# How a field shifts the crossing of two polaron wells

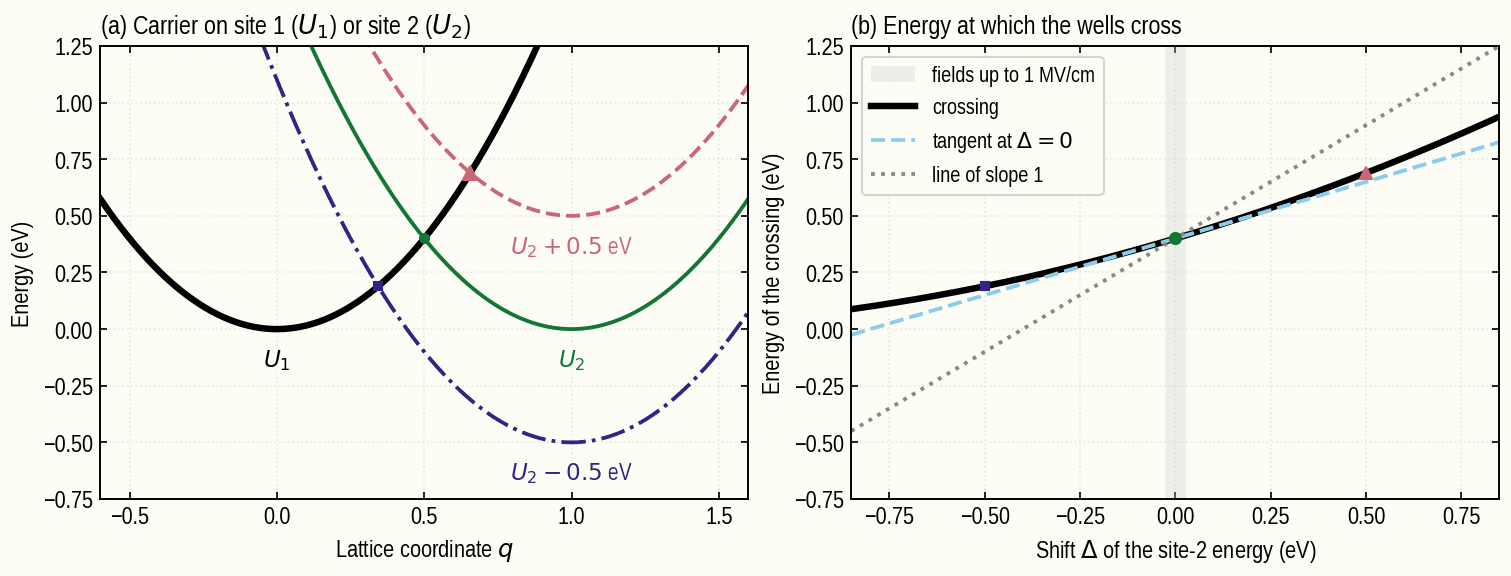

The wells belong to a model small polaron: a carrier hops between two equivalent sites while one classical lattice coordinate $q$ follows. The reorganization energy is $\lambda=1.6$ eV, and the electronic coupling is weak, so the hop rate $w$ contains $e^{-E_c/kT}$, with $E_c$ the energy of the crossing measured from the bottom of $U_1$. A field shifts the energy of site 2 by $\Delta$.

**1. For a small shift, why does the crossing rise by only half of $\Delta$?**

Look at the green circle in (a). There the black curve climbs as steeply as the green one falls. Lift the green curve slightly and the crossing slides to the right, up the black curve. The gap $\Delta$ is closed from both sides at equal rates: black rises by $\Delta/2$ while the lifted green curve descends by $\Delta/2$. This is the slope of the light blue tangent in (b), and it gives $d\ln w/d\Delta=-1/(2kT)$ at $\Delta=0$. The half comes from the mirror symmetry of the wells, not from their being parabolas.

**2. Where in panel (a) can you read the slope of the black curve in panel (b)?**

On the horizontal axis, directly below the crossing. At a crossing $q_c$, black climbs with slope $2\lambda q_c$ and the other well falls with slope $2\lambda(1-q_c)$. Black therefore supplies the fraction $q_c$ of any further shift:

$$\frac{dE_c}{d\Delta}=q_c .$$

Read $q$ at the salmon triangle in (a), then lay a ruler along the black curve at the triangle in (b): the two numbers agree. The curve in (b) bends upward because the crossing moves towards site 2. It would become parallel to the dotted line only at $q_c=1$, when the crossing reaches the bottom of the lifted well. That needs $\Delta=\lambda$, beyond the range drawn.

**3. Suppose the crossing followed the dotted line instead. What would happen to the mobility, and which principle would be broken?**

Start with the principle. A carrier in the salmon well starts at 0.50 eV and returns to site 1 over a crossing at about 0.69 eV, so its barrier is 0.19 eV. Now find the height of the dark blue square: it is the same barrier, because a return from a raised site is a hop to a lowered one. Thus $E_c(\Delta)-E_c(-\Delta)=\Delta$, as detailed balance demands. The dotted line would make this difference $2\Delta$.

In a weak field, let $\delta>0$ be the energy gained in a forward hop and lost in a backward one. Drift depends on the difference of the two rates:

$$w(-\delta)-w(+\delta)\simeq w(0)\left[\frac{\delta}{2kT}+\frac{\delta}{2kT}\right]=w(0)\,\frac{\delta}{kT}.$$

With slope 1 the bracket, and hence the mobility, would double. Its Arrhenius slope would not change, since a constant factor of two leaves the $1/T$ in place.

**4. At the edge of the grey band, which fails first: the straight line for $E_c$, or the linearized exponential?**

The edge is the shift produced by 1 MV/cm along a cube axis of an fcc lattice with 0.38 nm hops: $\Delta=0.0269$ eV. Within the band, black and light blue cannot be told apart. Their separation is $\Delta^2/4\lambda=1.1\times10^{-4}$ eV, which at 1000 K ($kT=0.0862$ eV) lowers both the forward and the backward rate by 0.13%.

The exponential bends more. With the straight line for $E_c$, the rate difference is proportional to $2\sinh(\Delta/2kT)$. Here $\Delta/2kT=0.156$, and the first correction to linearity is $0.156^2/6$, or $+0.41\%$. The two corrections oppose each other and leave the mobility about 0.3% above its weak-field value.

Their ratio is $\lambda/6kT\approx3$, independent of the field while both are small. So the visible curvature in (b) is the lesser nonlinearity at 1000 K, and cooling makes it lesser still: the correction from the exponential grows as $1/T^2$, that from the curvature only as $1/T$.